# Hot-spot temperature of a collapsing bubble and the choice of dissolved gas

## Problem

Water dosed with carbon dioxide is driven at 1 MHz. A gas bubble reaches its largest volume $V_{\max}$, is momentarily at rest there, and then collapses. Its gas starts at temperature $T_0$ and pressure $p_g$. During the collapse the liquid far from the bubble has the constant pressure $p_m>p_g$. Show by two methods that, for a final volume $V_{\min}\ll V_{\max}$, the peak gas temperature is

$$T_{\max}=T_0\left[1+(\gamma-1)\frac{p_m}{p_g}\right],\tag{1}$$

and use the result to compare dissolved gases.

**Premises common to both routes.**

- The gas is ideal, its amount is fixed, and its heat-capacity ratio $\gamma=C_p/C_V$ is constant with $1<\gamma<2$. Vapour, chemical reactions and exchange with the dissolved gas are left out.
- No heat crosses the bubble wall. The kinetic energy of the gas is neglected.
- The liquid is incompressible and free of viscosity. Surface tension is neglected.

**Notation.** $x=V/V_{\max}$ is the volume ratio, $x_1=V_{\min}/V_{\max}$ its value at the end of the collapse, and $\Pi=p_m/p_g$ the pressure ratio. All pressures are absolute.

## Route A: energy balance between two states of rest (8 marks)

**Step 1: work supplied (2 marks).** The liquid is incompressible, so the volume given up by the bubble equals the volume swept inward at a distant surface in the liquid. The pressure at that surface is $p_m$. The work done on everything inside it is therefore

$$W=p_m(V_{\max}-V_{\min}).\tag{2}$$

**Step 2: where the work goes (2 marks).** The whole wall and the liquid are taken to be at rest at $V_{\max}$ and again at $V_{\min}$, so the liquid has no kinetic energy at either instant. An incompressible liquid stores no compression energy, and without viscosity it dissipates none. With surface energy and heat exchange excluded, all the work appears as internal energy of the gas:

$$U_{\text{end}}-U_{\text{start}}=W.\tag{3}$$

**Step 3: internal energy of the gas (2 marks).** For $n$ moles of ideal gas, $C_p-C_V=nR$, where $R$ is the molar gas constant. With $C_p=\gamma C_V$ this gives $C_V=nR/(\gamma-1)$. The initial state satisfies $nRT_0=p_gV_{\max}$, so

$$U_{\text{end}}-U_{\text{start}}=C_V(T_{\max}-T_0)=\frac{p_gV_{\max}}{\gamma-1}\left(\frac{T_{\max}}{T_0}-1\right).\tag{4}$$

The end state is the hottest one: while the volume falls, the wall does positive work on the gas, and $U$ rises until the wall stops.

**Step 4: result (2 marks).** Equating (2) and (4) and dividing by $p_gV_{\max}/(\gamma-1)$ gives

$$T_{\max}=T_0\left[1+(\gamma-1)\Pi(1-x_1)\right].\tag{5}$$

For $x_1\ll1$ the factor $1-x_1$ is replaced by 1, and (5) becomes (1).

Equation (5) also gives the error of this replacement. The temperature rise in (1) is $T_0(\gamma-1)\Pi$. The rise in (5) is smaller by the fraction $x_1$ of that value. Equation (1) is thus an upper bound within the premises.

## Route B: equation of motion of the bubble wall (14 marks)

This route starts from the momentum of the liquid. It finds the volume at which the wall stops and reads the temperature from the adiabatic law. The energy balance of Route A is not used.

**Step 1: wall equation (3 marks).** Let the bubble be a sphere of radius $\mathcal R(t)$, and let dots denote time derivatives. Incompressibility fixes the radial velocity at distance $r$ from the centre:

$$u(r,t)=\frac{\mathcal R^2\dot{\mathcal R}}{r^2}.$$

The Euler equation for liquid density $\rho$ is

$$\rho\left(\frac{\partial u}{\partial t}+u\frac{\partial u}{\partial r}\right)=-\frac{\partial p}{\partial r}.$$

Integrate it over $r$ from $\mathcal R$ to infinity at fixed time. The two terms on the left contribute

$$\int_{\mathcal R}^{\infty}\frac{\partial u}{\partial t}\,dr=\frac{1}{\mathcal R}\frac{d}{dt}\left(\mathcal R^2\dot{\mathcal R}\right)=\mathcal R\ddot{\mathcal R}+2\dot{\mathcal R}^2,
\qquad
\int_{\mathcal R}^{\infty}u\frac{\partial u}{\partial r}\,dr=-\frac{\dot{\mathcal R}^2}{2}.$$

Without viscosity and surface tension the liquid pressure at the wall equals the gas pressure $p$. Hence

$$\mathcal R\ddot{\mathcal R}+\frac32\dot{\mathcal R}^2=\frac{p-p_m}{\rho}.\tag{6}$$

**Step 2: gas law (1 mark).** The gas is compressed reversibly and adiabatically, with uniform pressure and temperature. Then $pV^\gamma$ and $TV^{\gamma-1}$ are constant. With $\mathcal R_m$ the radius at $V_{\max}$,

$$p=p_g\left(\frac{\mathcal R_m}{\mathcal R}\right)^{3\gamma},\qquad \frac{T}{T_0}=x^{-(\gamma-1)},\qquad x=\left(\frac{\mathcal R}{\mathcal R_m}\right)^3.\tag{7}$$

**Step 3: first integral (3 marks).** Multiply (6) by $2\mathcal R^2\dot{\mathcal R}$. The left side becomes a total derivative:

$$\frac{d}{dt}\left(\mathcal R^3\dot{\mathcal R}^2\right)=\frac{2\mathcal R^2\dot{\mathcal R}}{\rho}\left[p_g\left(\frac{\mathcal R_m}{\mathcal R}\right)^{3\gamma}-p_m\right].$$

Integrate from the state of rest at $\mathcal R_m$:

$$\mathcal R^3\dot{\mathcal R}^2=\frac{2}{3\rho}\left\{p_m\left(\mathcal R_m^3-\mathcal R^3\right)-\frac{p_g\mathcal R_m^3}{\gamma-1}\left[\left(\frac{\mathcal R_m}{\mathcal R}\right)^{3(\gamma-1)}-1\right]\right\}.$$

Division by $\mathcal R^3=\mathcal R_m^3x$ yields

$$\dot{\mathcal R}^2=\frac{2p_m}{3\rho}\,\frac{\varphi(x)}{x},\qquad \varphi(x)=1-x-\frac{x^{-(\gamma-1)}-1}{(\gamma-1)\Pi}.\tag{8}$$

**Step 4: one turning point (3 marks).** The first two derivatives are

$$\varphi'(x)=-1+\frac{x^{-\gamma}}{\Pi},\qquad \varphi''(x)=-\frac{\gamma}{\Pi}x^{-\gamma-1}<0.$$

At the start $\varphi(1)=0$ and $\varphi'(1)=-1+1/\Pi<0$, because $p_m>p_g$. So $\varphi$ is positive just below $x=1$. It tends to $-\infty$ as $x\to0$. A strictly concave function with these properties has one zero $x_1$ in $0<x<1$ and is positive between $x_1$ and 1. The wall therefore moves inward from $x=1$ and first stops at $x_1$.

Setting $\varphi(x_1)=0$ and using (7) gives

$$\frac{T_{\max}}{T_0}=x_1^{-(\gamma-1)}=1+(\gamma-1)\Pi(1-x_1).\tag{9}$$

**Step 5: strong collapse (4 marks).** Solve (9) for the pressure ratio:

$$\Pi=\frac{x_1^{-(\gamma-1)}-1}{(\gamma-1)(1-x_1)}.$$

For any fixed $\varepsilon>0$ the right side is bounded on $\varepsilon\le x_1<1$; its limit at $x_1\to1$ is 1. Thus $\Pi\to\infty$ forces $x_1\to0$. The amount by which (1) exceeds (9) is

$$T_0(\gamma-1)\Pi x_1=T_0\,\frac{x_1^{2-\gamma}-x_1}{1-x_1}\longrightarrow0\qquad(x_1\to0,\ \gamma<2).\tag{10}$$

Even the absolute difference vanishes in this limit. The term 1 in the bracket of (1) is therefore consistently retained, and (1) is proved a second time.

## Numerical application (5 marks)

**Model data.** The starting temperature is $T_0=$ 300 K. The following are assumed parameters: $p_m=$ 250 kPa, $p_g=$ 10 kPa, largest radius $\mathcal R_m=$ 2000 nm, liquid density $\rho=$ 1000 kg/m³, and $\gamma=$ 1.3 for model gas C, which stands for carbon dioxide. Two model gases serve for comparison: gas D with an assumed $\gamma=$ 1.4, and gas M, whose molecules carry translational energy alone. For gas M, $C_V=\frac32nR$, so $\gamma=5/3$. The pressure ratio is $\Pi=$ 25.

The table solves (9) for $x_1$ and compares the resulting temperature with (1), at equal $T_0$, $p_m$ and $p_g$.

| Model gas | $x_1$ from (9) | $T_{\max}$ from (9), K | $T_{\max}$ from (1), K |
|---|---:|---:|---:|
| C | 8.00 × 10⁻⁴ | 2548 | 2550 |
| D | 0.00251 | 3292 | 3300 |
| M | 0.0137 | 5231 | 5300 |

These temperatures belong to the model gases with constant $\gamma$.

**Duration at the given frequency.** With $d\mathcal R=\frac13\mathcal R_mx^{-2/3}dx$, equation (8) gives the collapse time

$$t_c=\mathcal R_m\sqrt{\frac{\rho}{6p_m}}\int_{x_1}^{1}\frac{x^{-1/6}}{\sqrt{\varphi(x)}}\,dx.\tag{11}$$

Both end points are simple zeros of $\varphi$, so the integral is finite. The substitution $x=x_1+(1-x_1)\sin^2s$ removes the end-point singularities. For gas C the result is $t_c=$ 121 ns. This is less than a quarter of the acoustic period, which is 250 ns. The premise of constant $p_m$ has to cover the interval $t_c$.

The frequency itself does not appear in (1). Within the premises it can change $T_{\max}$ through $p_m$ and $p_g$.

## Choice of dissolved gas (5 marks)

**Replacing one gas by another.** At equal $T_0$, $p_m$ and $p_g$, the temperature rise in (1) is proportional to $\gamma-1$. Gas C reaches 0.750 times the rise of gas D and 0.450 times the rise of gas M. A small $\gamma$ means a large heat capacity per mole, so the same work heats the gas less.

**Adding a gas.** Dosing can also add gas to a bubble that already contains another. Let the partial pressures at $V_{\max}$ and $T_0$ be $p_i$, and let all components share one temperature. The heat capacities add:

$$C_V=\sum_i\frac{n_iR}{\gamma_i-1}=\frac{V_{\max}}{T_0}\sum_i\frac{p_i}{\gamma_i-1}.$$

Setting $C_V(T_{\max}-T_0)=p_mV_{\max}$ gives

$$T_{\max}=T_0\left[1+\frac{p_m}{\sum_i p_i/(\gamma_i-1)}\right].\tag{12}$$

For a single gas this is (1). Every added component enlarges the sum. At fixed $T_0$, $p_m$ and $V_{\max}$, any addition therefore lowers the hot-spot temperature, whatever its $\gamma_i>1$. Equal added partial pressures lower it more when $\gamma_i$ is smaller.

**Example.** A bubble holds gas D at a partial pressure of 10 kPa. Gas C is added at an assumed partial pressure of 5 kPa, with $T_0$, $p_m$ and $V_{\max}$ unchanged. Equation (12) lowers $T_{\max}$ from 3300 K to 2100 K. Adding the same partial pressure of gas D instead gives 2300 K.

How does the hot-spot temperature change as more gas is added, and how much does the kind of gas matter? The plot shows $T_{\max}$ from (12) for a bubble that already holds gas D at 10 kPa, with gas C, D or M added at fixed $V_{\max}$, $T_0=$ 300 K and $p_m=$ 250 kPa. All three curves fall from the same starting value, most steeply for gas C, and even gas M, which alone would give the hottest bubble of the three, lowers the temperature when it is added.

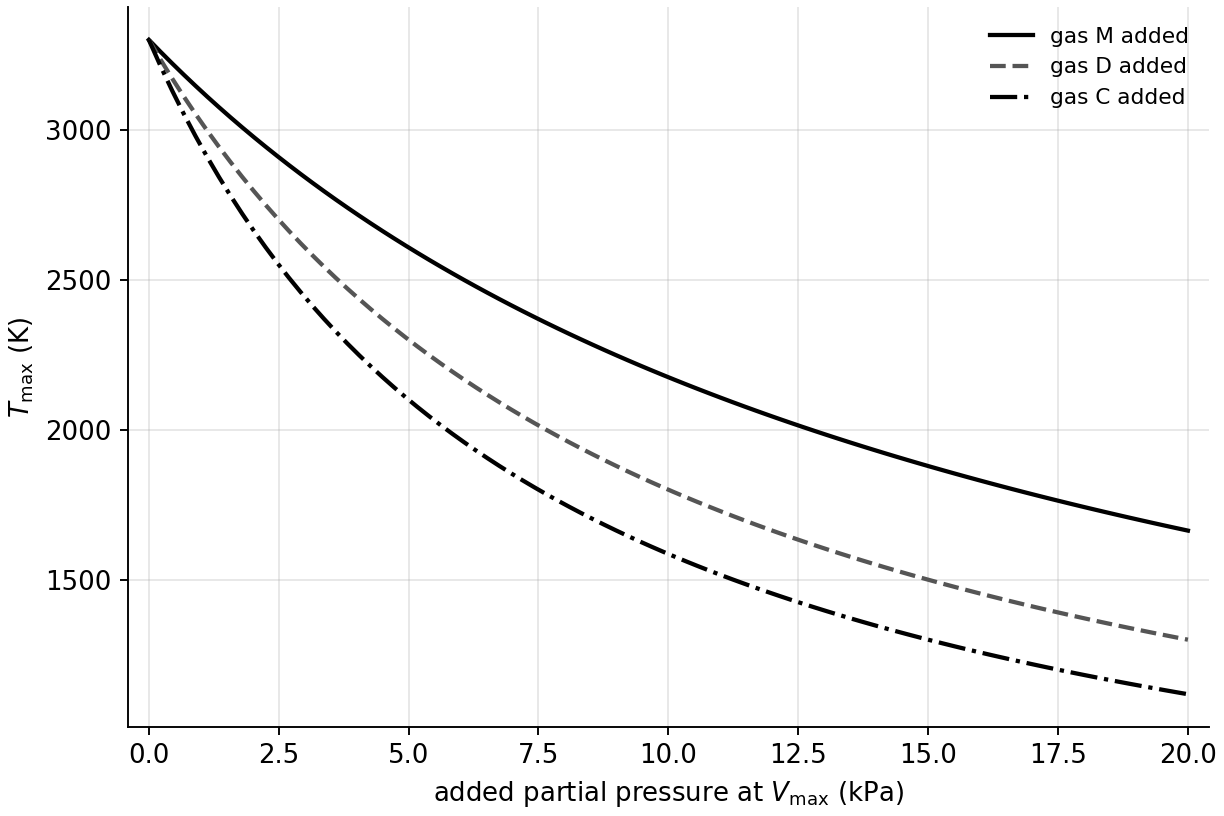

**Conclusion.** In this model, a cooler hot spot calls for a dissolved gas with small $\gamma$ and for a high gas pressure in the expanded bubble. A hotter one calls for large $\gamma$ and low gas pressure.

## What each route assumes (4 marks)

Both routes use the common premises listed under the problem. They differ in the following points.

| Point | Route A | Route B |
|---|---|---|
| Starting law | First law of thermodynamics | Euler equation and reversible adiabat |
| Shape of the bubble | Arbitrary, provided the whole wall and the liquid are at rest at both $V_{\max}$ and $V_{\min}$ | Spherical throughout |
| State of the gas during collapse | Equilibrium needed at the two end states | Uniform and in equilibrium at every instant |
| Final volume | $V_{\min}\ll V_{\max}$ is a separate premise | $x_1$ follows from $\gamma$ and $\Pi$ |
| Far pressure | A volume average suffices | Constant during collapse |

The last line follows from the work integral. If the far pressure $p_\infty$ varies during a monotonic collapse, (2) remains valid with

$$p_m=\frac{1}{V_{\max}-V_{\min}}\int_{V_{\min}}^{V_{\max}}p_\infty\,dV.$$

Route A thus needs fewer premises to obtain (5). Route B needs more, and in return it determines the final volume, the collapse time and the limit in which (1) holds.